# When three errors are not equally likely: miscorrection in a (22,16) SECDED code

Take a binary code of length $n$ and distance 4. The columns $h_i$ of its parity-check matrix are distinct and nonzero. The decoder flips bit $j$ whenever the syndrome equals $h_j$. If exactly three bits are wrong, what fraction $f$ of these events makes it flip a fourth, correct bit?

## Step 1: count the triples

Errors in bits $a,b,c$ give the syndrome $h_a+h_b+h_c$ (sums are modulo 2). If it equals $h_j$, then $j$ is none of $a,b,c$, because otherwise two columns would be equal. So $\{a,b,c,j\}$ is the support of a weight-4 codeword.

**Predict:** how many miscorrected triples does each such codeword supply?

Four, one for each bit left out. No triple is counted twice: two different weight-4 codewords sharing three bits would add up to a codeword of weight 2. With $A_4$ codewords of weight 4,

$$f_0=\frac{4A_4}{\binom n3}.$$

**Where the assumption enters:** dividing one count by another gives every triple the same probability. Let us drop that.

## Step 2: give each bit its own weight

Let bits fail independently, bit $i$ with probability $p_i$, where $0<p_i<1$. Given exactly three errors, the triple $\{a,b,c\}$ has probability proportional to $w_aw_bw_c$, where $w_i=p_i/(1-p_i)$ are the odds. Write $w_i=w(1+\delta_i)$. The common factor $w^3$ cancels in $f$, and to first order each triple has weight $1+\delta_a+\delta_b+\delta_c$.

Let $a_i$ be the number of weight-4 codewords containing bit $i$.

**Predict:** how many miscorrected triples contain bit $i$?

Each of those $a_i$ codewords has four triples, and three of them contain $i$. The answer is $3a_i$. Among all triples, $\binom{n-1}{2}$ contain $i$. Hence

$$f\simeq\frac{4A_4+3\sum_i a_i\delta_i}{\binom n3+\binom{n-1}{2}\sum_i\delta_i}.$$

Expand the quotient, using $f_0\binom{n-1}{2}=12A_4/n=3\bar a$, where $\bar a=4A_4/n$ is the mean of the $a_i$:

$$\boxed{\Delta f=\frac{3}{\binom n3}\sum_i(a_i-\bar a)\,\delta_i}$$

A weak bit raises $f$ to first order if it lies in more weight-4 codewords than the average bit.

## Step 3: choose a (22,16) code

$A_4$ depends on the columns, so we fix a model code. Its six check bits have the unit vectors of length 6 as columns. Its 16 data bits have the weight-3 vectors, except those with ones in rows $\{1,2,3\}$, $\{1,4,5\}$, $\{2,4,6\}$ and $\{3,5,6\}$.

The columns are distinct and have odd weight, so no two or three of them sum to zero. Rows $\{1,2,4\}$ form a data column, which with three unit vectors gives a codeword of weight 4. The distance is 4.

To count codewords, give each row $r$ a sign $s_r=\pm1$ and define

$$C=\sum_{r=1}^{6}s_r,\qquad D=\sum_{\text{data columns}}s_rs_ts_u,$$

where $r,t,u$ are the rows of the ones in the column. Averaged over all sign choices, a product of column terms gives 1 if the columns sum to zero, and 0 otherwise.

Let $N_k$ be the number of weight-4 codewords with $k$ check bits. Counting orderings, and removing the products in which columns cancel in equal pairs, gives

$$N_3=\frac{\langle C^3D\rangle}{6},\qquad N_2=\frac{\langle C^2D^2\rangle-6\cdot16}{4},$$

$$N_1=\frac{\langle CD^3\rangle}{6},\qquad N_0=\frac{\langle D^4\rangle-3\cdot16^2+2\cdot16}{24}.$$

Four distinct unit vectors never sum to zero, so $N_4=0$.

| Check bits $k$ | Codewords $N_k$ |
|---|---|
| 0 | 60 |
| 1 | 120 |
| 2 | 54 |
| 3 | 16 |

The sum is $A_4=$ 250, so $f_0=$ 64.94 %.

## Step 4: make the check bits weaker

Let the error odds of every check bit exceed those of a data bit by an assumed fraction $\varepsilon=$ 0.2. Then $\delta_i=\varepsilon$ for check bits and 0 for data bits.

**Predict:** will $f$ change by a comparable fraction?

The check bits have $\sum a_i=\sum_k kN_k=$ 276, a mean of 46.00 per bit. The mean over all bits is $\bar a=$ 45.45. These means nearly cancel in

$$\Delta f=\frac{3\varepsilon}{\binom{22}{3}}\left(\sum_k kN_k-6\bar a\right).$$

The correction is +0.128 percentage points, less than one hundredth of $f_0$.

## Step 5: check without expanding

Let $x=1+\varepsilon$. Leaving out one bit from a codeword with $k$ check bits gives $k$ triples of weight $x^{k-1}$ and $4-k$ of weight $x^k$. Therefore

$$f(x)=\frac{\sum_k N_k\left[kx^{k-1}+(4-k)x^k\right]}{\sum_{j=0}^{3}\binom6j\binom{16}{3-j}x^j}.$$

This gives a change of +0.131 percentage points, which differs from the first-order result by 2.4 %.

$\Delta f$ is plotted against $\varepsilon$ for the model code, with equal odds for all data bits, both from the full quotient and to first order. The two curves nearly coincide for small $\varepsilon$; as the check bits get weaker, the full result rises increasingly above the straight line.

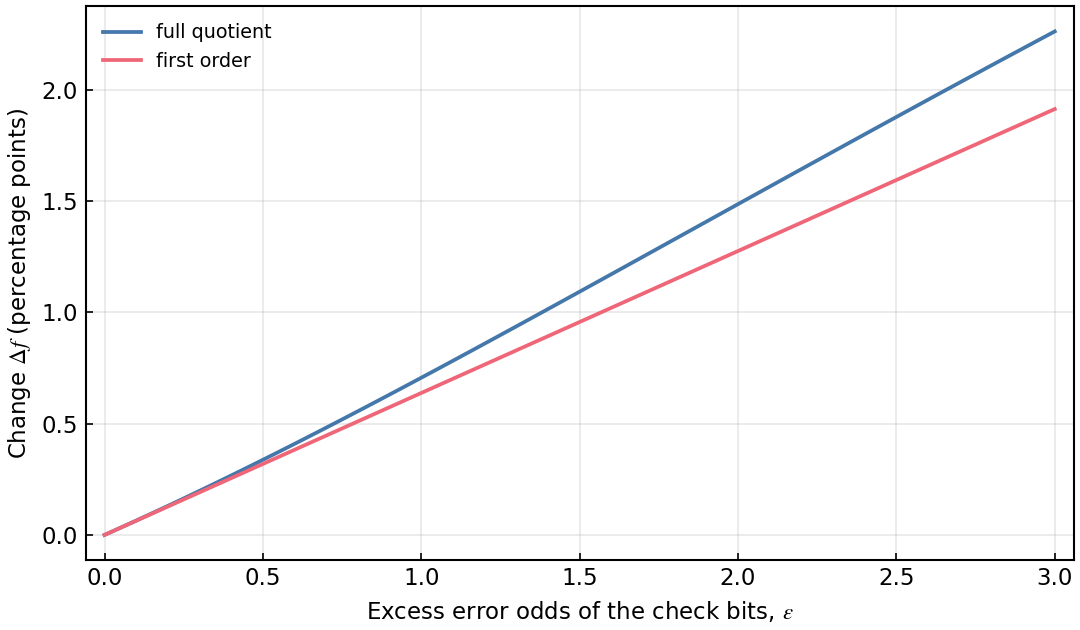

**Last prediction:** what is $\Delta f$ for the full-length extended Hamming code, where the columns are all $n=2^m$ vectors with a fixed first entry 1 ($m\ge2$)?

Any three columns sum to a fourth, so every $a_i=(n-1)(n-2)/6$. Every difference $a_i-\bar a$ vanishes, and so does $\Delta f$. Here $f=1$ whatever the weights, since every triple is miscorrected.